The static relative permittivity $\epsilon$ of a simulated polar liquid can be obtained in two ways: from the spontaneous fluctuations of the total dipole without a field, or from the mean dipole that a uniform field induces. We estimated the error of $\epsilon-1$ for both routes, and the better choice depends on the precision required. Follow the 5% level across Fig. 1b. The 3.4 MV/cm run reaches it first, and the field-free run needs about four times as many independent configurations. At 2% the order has changed: the light-blue curve has levelled off above this target, and the green one arrives first. At 1% only the field-free run succeeds, after $2/(3\times0.01^2)\approx6700$ configurations.

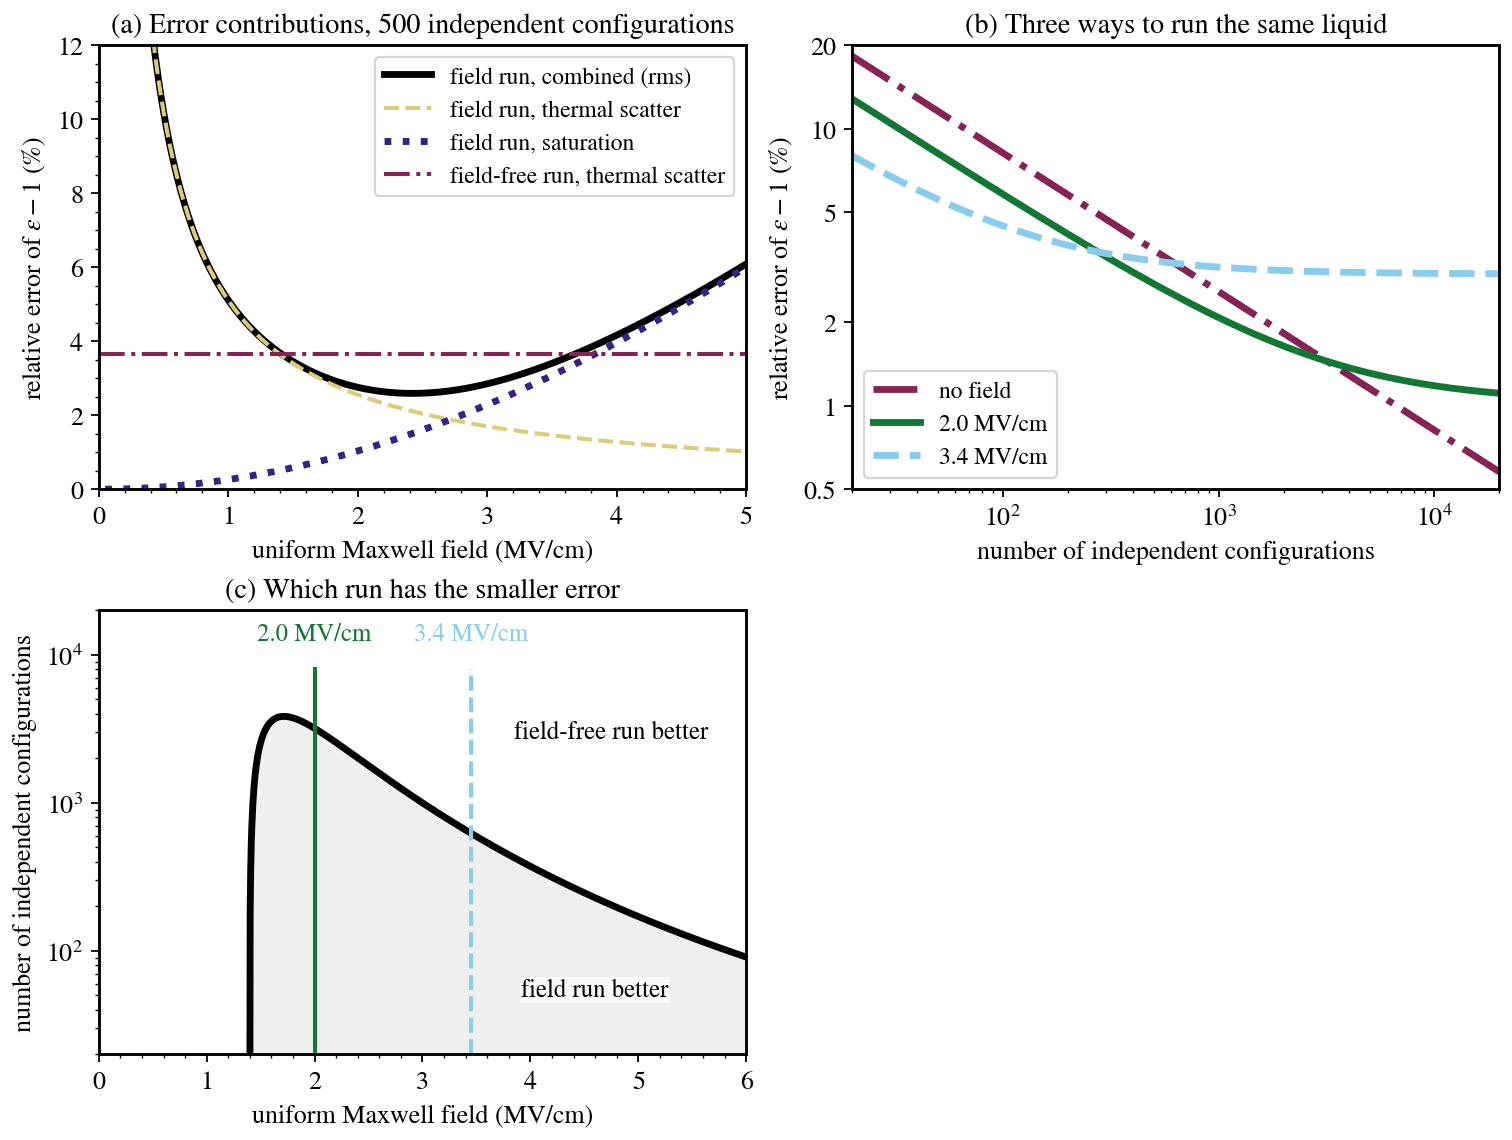

**Figure 1.** Estimated relative error of $\epsilon-1$ for a model liquid of 100 rigid dipolar molecules at 300 K. (a) Error contributions against field strength for 500 independent configurations. (b) Total error against the number of configurations for three choices of field. (c) Regions in which a field run (grey) or a field-free run (white) has the smaller error. Thermal scatter assumes Gaussian dipole fluctuations; saturation is estimated from the alignment of independent dipoles and left uncorrected. The Maxwell field is the average field inside the liquid.

The levelling-off comes from saturation: dipoles that are already partly aligned respond less to additional field. Every configuration carries this loss, so averaging cannot remove it. For the fields compared here, the loss grows nearly as the square of the field. The light-blue floor in Fig. 1b, near 3%, therefore implies a floor of about $3\%\times(2.0/3.4)^2\approx1.0\%$ for the green curve, which is still approaching it at the right edge.

A weaker field lowers the floor, but it cannot be weakened indefinitely. In Fig. 1a, the yellow and dark-red lines mark the thermal scatter of the two methods. Both scatters fall as $1/\sqrt n$ with the number of configurations $n$, so their crossing stays at the same field however long the run. It reappears as the steep left edge of the grey region in Fig. 1c; at weaker fields, the field-free run is better at every length. The top of that region sets the other limit: for longer runs, no field in the plotted range beats the field-free method.

The left edge does depend on system size. The induced dipole grows in proportion to the number of molecules, its thermal scatter only as the square root, while the relative scatter of the field-free estimate stays the same. With four times as many molecules at the same density and permittivity, the edge would move to half its present field.